# Self-consistent neutralisation of ionised adatoms with coverage

## 1. Model and result

**Conventions.** SI units; $e>0$ is the elementary charge. One-electron energies are measured from the Fermi level $E_F$ of the metal, electrostatic potentials from the metal's interior. An adatom with mean valence occupation $N$ carries the charge $qe$, with $q=1-N$.

**Premises.**

- **P1, geometry.** The metal is a grounded ideal conductor filling $z<0$; $z=0$ is the image plane. The adatoms are point charges at a fixed height $d$, on a square lattice of areal density $n$ and spacing $n^{-1/2}$. All carry the same $q$.
- **P2, one level.** Each adatom has one spin-degenerate orbital, singly occupied in the neutral atom. The temperature is zero, and the metal is a reservoir that fixes $E_F$.
- **P3, wide band.** Each orbital couples to its own copy of the metal band, so electrons do not hop between adatoms. With band energies $E_k$ and real couplings $V_k$, the quantity $\Delta=\pi\sum_k V_k^2\,\delta(\omega-E_k)$ is independent of the energy $\omega$ and of $n$. The band edges are sent symmetrically to $\pm\infty$.
- **P4, no on-site interaction.** The intra-atomic repulsion is $U=0$. The adatom's own image enters as a fixed shift, contained in the level position $E_0=\varepsilon_a-E_F$ of the isolated adatom. Take $E_0>0$.
- **P5, mean field.** Different adatoms interact electrostatically through their mean charges.
- **P6, dipole limit.** This interaction is kept to leading order in $nd^2$.

One adatom with its level at $\xi$ has the Hamiltonian

$$H(\xi)=\sum_\sigma\Big[\xi\,a_\sigma^\dagger a_\sigma+\sum_k E_k\,c_{k\sigma}^\dagger c_{k\sigma}+\sum_k V_k\big(a_\sigma^\dagger c_{k\sigma}+c_{k\sigma}^\dagger a_\sigma\big)\Big],$$

where $a_\sigma$ and $c_{k\sigma}$ remove an electron of spin $\sigma$ from the orbital and from band state $k$.

**Result.**

$$q=\frac{2}{\pi}\arctan\frac{E_0-Bn^{3/2}q}{\Delta},\qquad B=C\,\frac{e^2d^2}{4\pi\varepsilon_0},\tag{1}$$

with $C$ = 18.07 for the square lattice. Equation (1) has a single root. It is positive and falls monotonically with $n$ from the isolated-adatom value $q_0=(2/\pi)\arctan(E_0/\Delta)$.

## 2. Route A: Green function and image charges

Plan: find the charge for a given level, find the level for a given charge, and require the two to agree.

### A1. Resonance

For one spin, the matrix elements of the retarded resolvent $\mathcal G=(\omega+i0-H)^{-1}$ obey

$$(\omega-\xi)\,\mathcal G_{aa}-\sum_kV_k\,\mathcal G_{ka}=1,\qquad(\omega+i0-E_k)\,\mathcal G_{ka}=V_k\,\mathcal G_{aa}.$$

Eliminate $\mathcal G_{ka}$:

$$\mathcal G_{aa}=\frac{1}{\omega-\xi-\Sigma(\omega)},\qquad\Sigma(\omega)=\sum_k\frac{V_k^2}{\omega+i0-E_k}.$$

For a band from $-L$ to $L$ with constant $\Delta$, and $|\omega|<L$,

$$\Sigma=\frac{\Delta}{\pi}\ln\frac{L+\omega}{L-\omega}-i\Delta\;\to\;-i\Delta\qquad(L\to\infty).$$

The density of states on the orbital, per spin, is therefore

$$\rho(\omega)=-\frac1\pi\,\mathrm{Im}\,\mathcal G_{aa}=\frac1\pi\,\frac{\Delta}{(\omega-\xi)^2+\Delta^2}.$$

So $\Delta$ is the half-width at half maximum.

### A2. Charge for a given level

Fill both spins up to $\omega=0$:

$$N=2\int_{-\infty}^0\rho\,d\omega=1-\frac2\pi\arctan\frac{\xi}{\Delta},\qquad q=\frac2\pi\arctan\frac\xi\Delta.\tag{2}$$

The slope is the density of states of both spins at the Fermi level:

$$g\equiv\frac{dq}{d\xi}=\frac{2\Delta}{\pi(\xi^2+\Delta^2)}=2\rho(0)>0.$$

### A3. Level for a given charge

A charge $qe$ at height $d$ has an image $-qe$ at depth $d$. Seen from another adatom at lateral distance $R$, the charge is at distance $R$ and the image at $\sqrt{R^2+4d^2}$.

Sum over all other sites; the adatom's own image is already in $E_0$. The resulting potential $\varphi$ has the sign of $q$, and it shifts an electron's energy by $-e\varphi$:

$$\xi=E_0-Kq,\qquad K=\frac{e^2}{4\pi\varepsilon_0}\sum_{\mathbf R\ne0}\left[\frac1R-\frac1{\sqrt{R^2+4d^2}}\right].\tag{3}$$

Each bracket is positive. Its derivative with respect to $R$ is $-R^{-2}+R\,(R^2+4d^2)^{-3/2}<0$. Every $R$ scales as $n^{-1/2}$, so $K>0$ and $dK/dn>0$.

### A4. Lattice sum

For $x\ge0$, Taylor's theorem gives

$$\tfrac{1}{2}x-\tfrac{3}{8}x^2\le1-(1+x)^{-1/2}\le\tfrac{1}{2}x.$$

With $x=4d^2/R^2$, the bracket in (3) lies between $2d^2/R^3-6d^4/R^5$ and $2d^2/R^3$. Put $\mathbf R=n^{-1/2}(l,m)$ with integers $l,m$, and define

$$S_\nu=\sum_{(l,m)\ne(0,0)}(l^2+m^2)^{-\nu/2},\qquad\nu>2.$$

The leading term is

$$K\to\frac{e^2}{4\pi\varepsilon_0}\,2d^2S_3\,n^{3/2}=Bn^{3/2},\qquad C=2S_3,$$

and the two bounds give its error:

$$0\le1-\frac{K}{Bn^{3/2}}\le3\,\frac{S_5}{S_3}\,nd^2.\tag{4}$$

Jacobi's two-square theorem: the number of integer pairs with $l^2+m^2=M\ge1$ is four times the excess of divisors of $M$ of the form $4j+1$ over those of the form $4j+3$. The sum over $M$ then factorises into two Dirichlet series:

$$S_\nu=4\,\zeta(\nu/2)\,\beta(\nu/2),\qquad\zeta(s)=\sum_{j=1}^\infty\frac1{j^s},\qquad\beta(s)=\sum_{j=0}^\infty\frac{(-1)^j}{(2j+1)^s}.$$

Values: $S_3$ = 9.0336 and $S_5$ = 5.0903. Hence $C$ = 18.0672, and the coefficient of $nd^2$ in (4) is 1.69.

### A5. Self-consistency

Insert (3) in (2):

$$q=\frac2\pi\arctan\frac{E_0-Kq}{\Delta}.\tag{5}$$

With $K=Bn^{3/2}$ this is (1).

The left side of (5) rises with $q$ and the right side falls. At $q=0$ the right side is the larger; at $q=q_0$ it is the smaller, for $K>0$. So there is a single root, with $0<q<q_0$. By (2), $\xi>0$: the level stays above $E_F$.

Differentiate along the solution: $dq=-g\,(q\,dK+K\,dq)$. Therefore

$$\frac{dq}{dn}=-\frac{gq}{1+gK}\,\frac{dK}{dn}<0.$$

The charge falls monotonically with density. In the dipole limit $dK/dn=\frac{3}{2}\,\frac{K}{n}$, so

$$\frac{d\ln q}{d\ln n}=-\frac{3}{2}\,\frac{gK}{1+gK}.\tag{6}$$

## 3. Route B: level counting, Poisson's equation and minimum energy

Plan: construct the energy per adatom as a function of $q$ and minimise it. Nothing from Section 2 is used.

### B1. Spectrum of a discrete band

Represent the band by equally spaced levels $E_k=kb$, with $k$ any integer, and a common coupling $V$. Then $\Delta=\pi V^2/b$. The limit $b\to0$ is taken at fixed $\Delta$.

An eigenvector of energy $\omega$, with amplitude $u_a$ on the orbital, has band amplitudes $u_k=Vu_a/(\omega-kb)$. The orbital's row of the eigenvalue problem and the partial-fraction series of the cotangent give

$$\omega-\xi=V^2\sum_k\frac1{\omega-kb}=\Delta\cot\frac{\pi\omega}{b}.$$

Between neighbouring band levels the right side falls from $+\infty$ to $-\infty$ while the left side rises. So each interval holds one eigenvalue. Write it as

$$\omega_k=kb-\frac b\pi\,\eta,\qquad0<\eta<\pi.$$

Then $\cot\eta=(\xi-\omega_k)/\Delta$, that is,

$$\eta=\eta_0(\omega_k-\xi),\qquad\eta_0(u)=\frac\pi2+\arctan\frac u\Delta.$$

Each level lies below its band partner $kb$ by $b\eta/\pi$.

### B2. Ground-state energy

Let $\Omega(\xi)$ be the lowest eigenvalue of $H(\xi)$ over all electron numbers. It is twice the sum of the negative $\omega_k$. Take the difference from $\xi=0$, which converges.

As $b\to0$, $b\sum_k$ becomes $\int d\omega$. A level that crosses zero contributes a term of order $b$, which drops out. Thus

$$\Omega(\xi)-\Omega(0)=-\frac2\pi\int_{-\infty}^0\big[\eta_0(\omega-\xi)-\eta_0(\omega)\big]\,d\omega=\frac2\pi\int_{-\xi}^0\eta_0(u)\,du.$$

The second form follows by shifting the variable; the lower end contributes nothing because $\eta_0(-\infty)=0$. Integrate:

$$\Omega(\xi)-\Omega(0)=\xi-\frac{2\xi}{\pi}\arctan\frac\xi\Delta+\frac\Delta\pi\ln\Big(1+\frac{\xi^2}{\Delta^2}\Big).\tag{7}$$

### B3. Bond energy at prescribed charge

Define $F(q)$ as the least value of $\langle H(E_0)\rangle-\Omega(0)$ among states with orbital occupation $N=1-q$.

The operators $H(E_0)$ and $H(\xi)$ differ by $E_0-\xi$ times the orbital's number operator. For any such state and any $\xi$, the variational principle gives

$$\langle H(E_0)\rangle\ge\Omega(\xi)+(E_0-\xi)(1-q).$$

Equality holds for the ground state of $H(\xi)$, provided that it has the prescribed occupation. Here $\xi$ is a Lagrange multiplier.

By the Hellmann–Feynman theorem that occupation is $d\Omega/d\xi$. Setting the derivative of (7) equal to $1-q$ fixes

$$\xi=\Delta\tan\frac{\pi q}{2}.$$

Substitute. The first two terms of (7) become $\xi(1-q)$ and cancel the term $-\xi(1-q)$. In the logarithm, $1+\tan^2=\cos^{-2}$. What remains is

$$F(q)=E_0(1-q)-\frac{2\Delta}{\pi}\ln\cos\frac{\pi q}{2},\qquad-1<q<1.\tag{8}$$

The first term favours emptying the level. The second, the loss of hybridisation energy, is least at $q=0$.

### B4. Electrostatic energy from Poisson's equation

Expand the surface charge density of the layer in reciprocal lattice vectors $\mathbf G=2\pi\sqrt n\,(l,m)$, with integers $l,m$:

$$\sigma(\mathbf r)=qen\sum_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}.$$

Each mode of the potential solves Laplace's equation off the layer, vanishes at $z=0$, is continuous at $z=d$ and stays bounded as $z\to\infty$. For $G\ne0$:

$$\varphi_G(z)=\begin{cases}A\sinh Gz,&0<z<d,\\A\sinh(Gd)\,e^{-G(z-d)},&z>d.\end{cases}$$

Gauss's law requires the slope to jump by $-qen/\varepsilon_0$ at $z=d$. This gives $A=qen\,e^{-Gd}/(\varepsilon_0G)$, and so

$$\varphi_G(d)=\frac{qen}{2\varepsilon_0}f(G),\qquad f(G)=\frac{1-e^{-2Gd}}{G}.$$

The mode $G=0$ rises linearly up to $z=d$ and has the constant value $qend/\varepsilon_0$ above. This agrees with $f(0)=2d$.

Charges outside a grounded conductor have the energy $\frac12\sum(\text{charge})\times(\text{potential})$. By P4, subtract the energy of the isolated adatom, for which $n\sum_{\mathbf G}$ is replaced by an integral over all wave vectors $\mathbf Q$. The interaction energy per adatom is then $\frac{1}{2}K'q^2$, with

$$K'=\frac{e^2}{2\varepsilon_0}\left[n\sum_{\mathbf G}f(G)-\int\frac{d^2Q}{(2\pi)^2}\,f(Q)\right].\tag{9}$$

Both terms contain the divergent self-energy of a point charge, so they need a common cutoff.

### B5. Evaluation with Gaussians

Use the representation

$$f(Q)=\frac1{\sqrt\pi}\int_0^\infty\frac{dt}{\sqrt t}\,e^{-Q^2t}\big(1-e^{-d^2/t}\big),$$

and cut off both terms of (9) at the same small $t$. Put $s=4\pi nt$ and $\theta(s)=\sum_{m=-\infty}^{\infty}e^{-\pi sm^2}$. Then

$$n\sum_{\mathbf G}e^{-G^2t}=n\,\theta(s)^2,\qquad\int\frac{d^2Q}{(2\pi)^2}\,e^{-Q^2t}=\frac ns.$$

Poisson summation gives $\theta(s)=s^{-1/2}\theta(1/s)$. Hence

$$\theta(s)^2-\frac1s=\frac{\theta(1/s)^2-1}{s},$$

which is positive and vanishes like $4e^{-\pi/s}/s$ as $s\to0$. The cutoff can now be removed:

$$K'=\frac{e^2\sqrt n}{4\pi\varepsilon_0}\int_0^\infty\frac{ds}{\sqrt s}\,\big(1-e^{-4\pi nd^2/s}\big)\Big[\theta(s)^2-\frac1s\Big].\tag{10}$$

For $x\ge0$, $0\le1-e^{-x}\le x$. By dominated convergence, the leading order in $nd^2$ follows on replacing the first bracket by $4\pi nd^2/s$:

$$K'\to4\pi J\,\frac{e^2d^2}{4\pi\varepsilon_0}\,n^{3/2},\qquad J=\int_0^\infty s^{-3/2}\Big[\theta(s)^2-\frac1s\Big]ds.$$

Split the integral at $s=1$.

- Below $s=1$, substitute $s\to1/s$ and use the identity for $\theta$. This gives $\int_1^\infty s^{1/2}(\theta^2-1)\,ds$.
- Above $s=1$, write the bracket as $(\theta^2-1)+(1-1/s)$. The second part integrates to $2-\frac{2}{3}=\frac{4}{3}$.

Together,

$$J=\frac{4}{3}+\int_1^\infty\big(s^{1/2}+s^{-3/2}\big)\big[\theta(s)^2-1\big]\,ds.$$

Quadrature gives $J$ = 1.4377. So $K'=Bn^{3/2}$ with $C=4\pi J$ = 18.0672.

### B6. Minimum

The energy per adatom is

$$\mathcal E(q)=E_0(1-q)-\frac{2\Delta}{\pi}\ln\cos\frac{\pi q}{2}+\frac{1}{2}K'q^2.\tag{11}$$

Its derivatives are

$$\frac{d\mathcal E}{dq}=-E_0+\Delta\tan\frac{\pi q}{2}+K'q,\qquad\frac{d^2\mathcal E}{dq^2}=\frac{\pi\Delta}{2\cos^2(\pi q/2)}+K'>0.$$

The first derivative is $-E_0<0$ at $q=0$ and tends to $+\infty$ as $q\to1$. So the strictly convex $\mathcal E$ has a single minimum, in $0<q<1$, at

$$\Delta\tan\frac{\pi q}{2}=E_0-K'q.\tag{12}$$

With $K'=Bn^{3/2}$, inverting the tangent gives (1).

Monotonic fall follows by comparison. Take densities $n_1<n_2$, so that $K'_1<K'_2$, with minimisers $q_1$ and $q_2$. These differ, since (12) with a common $q>0$ would force $K'_1=K'_2$. Each has the lower energy at its own density:

$$F(q_1)+\tfrac12K'_1q_1^2<F(q_2)+\tfrac12K'_1q_2^2,$$

$$F(q_2)+\tfrac12K'_2q_2^2<F(q_1)+\tfrac12K'_2q_1^2.$$

Add the two; $F$ cancels:

$$(K'_2-K'_1)(q_2^2-q_1^2)<0.$$

Both charges are positive, so $q_2<q_1$.

## 4. Consequences in the dipole limit

Here $K=K'=Bn^{3/2}$.

**Density for a given charge.** Solve (12) for $n$:

$$n(q)=\left[\frac{E_0-\Delta\tan(\pi q/2)}{Bq}\right]^{2/3},\qquad0<q\le q_0.\tag{13}$$

Since $n(q)$ diverges as $q\to0$, neutralisation is incomplete at any finite density.

**Work function.** Far above the layer the modes with $G\ne0$ have decayed. The mode $G=0$ lowers the vacuum level relative to $E_F$, and thus the work function, by

$$W=\frac{e^2nqd}{\varepsilon_0}.$$

The adatom level drops by a different amount, $Kq=J\,d\sqrt n\;W$. From (6),

$$\frac{d\ln W}{d\ln n}=1-\frac{3}{2}\,\frac{gK}{1+gK},$$

which vanishes at $gK=2$. As $n$ grows, $\xi$ falls towards zero, so $g$ rises, and $gK$ increases from zero without bound. Within (1), $W$ therefore has a single maximum: the work function passes through a minimum.

**Model numbers.** Take a model monovalent, electropositive adatom on a contact metal. The assumed parameters are $E_0$ = 1.0 eV, $\Delta$ = 0.5 eV and $d$ = 0.15 nm; all values below belong to this model. They give $B$ = 0.585 eV nm³ and $q_0$ = 0.705.

| $n$ (nm⁻²) | $Bn^{3/2}$ (eV) | $q$ | $\xi$ (eV) | $W$ (eV) | bound (4) (%) |
|---|---|---|---|---|---|
| 0.25 | 0.0732 | 0.691 | 0.949 | 0.469 | 0.95 |
| 0.5 | 0.207 | 0.665 | 0.862 | 0.903 | 1.9 |
| 1 | 0.585 | 0.586 | 0.657 | 1.59 | 3.8 |
| 2 | 1.66 | 0.391 | 0.353 | 2.12 | 7.6 |
| 3 | 3.04 | 0.258 | 0.215 | 2.10 | 11 |

By (13), the charge is halved at $n$ = 2.24 nm⁻². The work-function minimum lies at $n$ = 2.35 nm⁻², where $q$ = 0.336 and $W$ = 2.14 eV.

## 5. What each route assumes

Both routes rest on P1–P6, which are the range of validity of (1). They use these premises differently.

| Ingredient | Route A | Route B |
|---|---|---|
| Band (P3) | continuum with self-energy $-i\Delta$ | equally spaced levels, common coupling, $b\to0$ at fixed $\Delta$ |
| Zero temperature (P2) | spectral density filled to $E_F$ | variational principle for the ground state |
| Conductor (P1) | one image per adatom | potential zero at $z=0$ in each Fourier mode |
| Own image (P4) | site $\mathbf R=0$ left out of the sum | isolated-adatom energy subtracted with a common cutoff |
| Mean field (P5) | level shifted by $-Kq$ | energy $\frac{1}{2}K'q^2$ added |
| Square lattice (P1) | two-square theorem | Gaussian sum factorises into $\theta^2$ |
| Dipole limit (P6) | expansion in $d/R$, with the bound (4) | expansion under the integral (10) |
| Condition on $q$ | charge and level agree | energy is least |

**Route A** assumes that the electrons occupy the ground state of a one-electron Hamiltonian containing their own mean field. It uses no total energy. Its proof of the monotonic fall needs $q>0$, $g>0$ and $dK/dn>0$. Step A3 gives the last of these for the full sum (3), so the fall holds without P6.

**Route B** assumes that the charge minimises the energy among states with the same $q$ on all sites. It uses no spectral density, and the shifted level appears as a multiplier. It shows in addition that the root of (1) is the global minimum within that class of states. Since $F$ cancels in the comparison, the conclusion that $q^2$ cannot rise with $K'$ holds for any density-independent bond energy that has a minimiser.

**Agreement.** Equations (3) and (10) give the potential of the same charges with the same boundary condition. By the uniqueness theorem of electrostatics $K=K'$, so (5) and (12) are the same condition even without P6, and $2S_3=4\pi J$.

For the model at $n$ = 2 nm⁻², the sum (3) gives 1.5440 eV and the integral (10) gives 1.5440 eV. The charge is then 0.407, against 0.391 from (1). In general $K\le Bn^{3/2}$ by (4), and $q$ falls with $K$, so the root of (1) is a lower bound on the charge that follows from P1–P5.

The plot below shows $q$ against $n$ from (1) and from (5) with the full sum (3), for $E_0$ = 1.0 eV, $\Delta$ = 0.5 eV and $d$ = 0.15 nm. Both curves fall monotonically from $q_0$ = 0.705 and nearly coincide at low density. At higher density the dipole limit lies visibly below the full result: at $n$ = 2.24 nm⁻², where (1) has halved the charge, the full sum still leaves more than $q_0/2$.

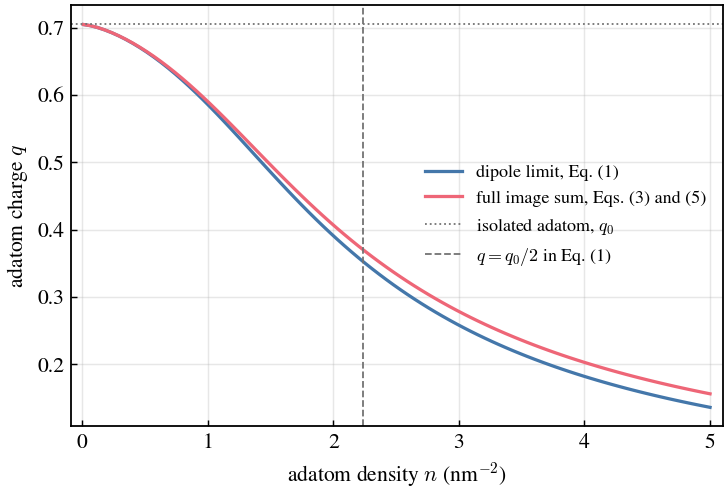

